# Cooling does not align a free dipole in a weak field

Many expect any fixed field, however weak, to align a free polar molecule once it is cold enough. For closed-shell NaCl, treated as a rigid rotor with a Hartree–Fock bond length and dipole $\mu$, the boundaries show otherwise. Along them, the linear moment $\alpha E$ is $0.1\,\mu$, with $\alpha$ the orientational polarizability.

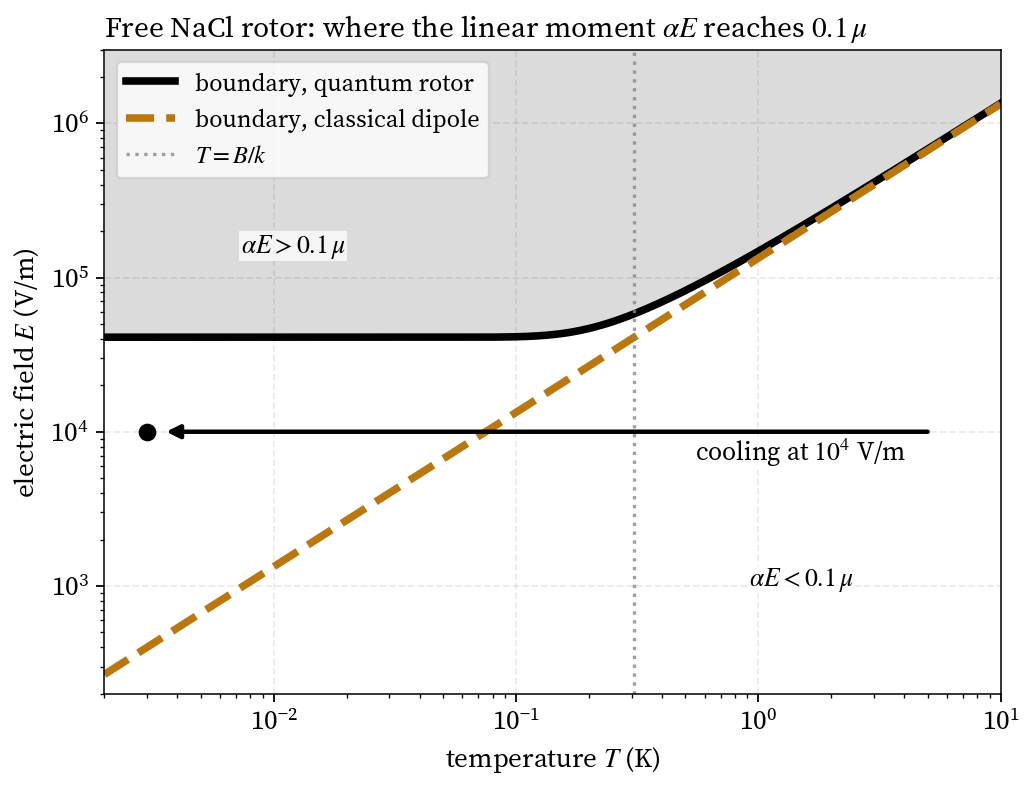

1. **The dashed boundary falls in proportion to $T$.** Classically $\alpha=\mu^2/(3kT)$, so only thermal energy opposes the field.

2. **The solid boundary goes flat on the left.** There nearly all molecules are in $J=0$, which is isotropic. Alignment requires mixing in $J=1$, at a cost set by the rotational constant $B$ (as an energy). Temperature drops out: $\alpha=\mu^2/(3B)$.

3. **Extended to the right, the plateau meets the dashed line on the dotted one.** The two limiting laws exchange $kT$ for $B$, so they agree at $kT=B$.

4. **The solid curve's rise records the emptying of $J=0$.** Summed over $M$, the second-order field shifts of each higher shell cancel, so the net linear response is carried by the $J=0$ population. Plateau height divided by curve height is therefore that population. Read at 1 K, it is a little over a quarter.

5. **The cooling arrow crosses only the dashed boundary.** At the black dot, the classical dipole is far beyond its linear range; the full Langevin function gives a moment of $0.87\,\mu$. For the quantum rotor, scale $0.1\,\mu$ by the dot's height over the plateau's: about one fortieth of $\mu$.

6. **Moving the dot farther left would change almost nothing; moving it up would.** With $J=0$ already filled, only a stronger field adds alignment. This holds for isolated molecules in rotational equilibrium, without condensation. A polar molecule with a closely spaced, dipole-coupled ground doublet could follow a Curie law to much lower temperatures.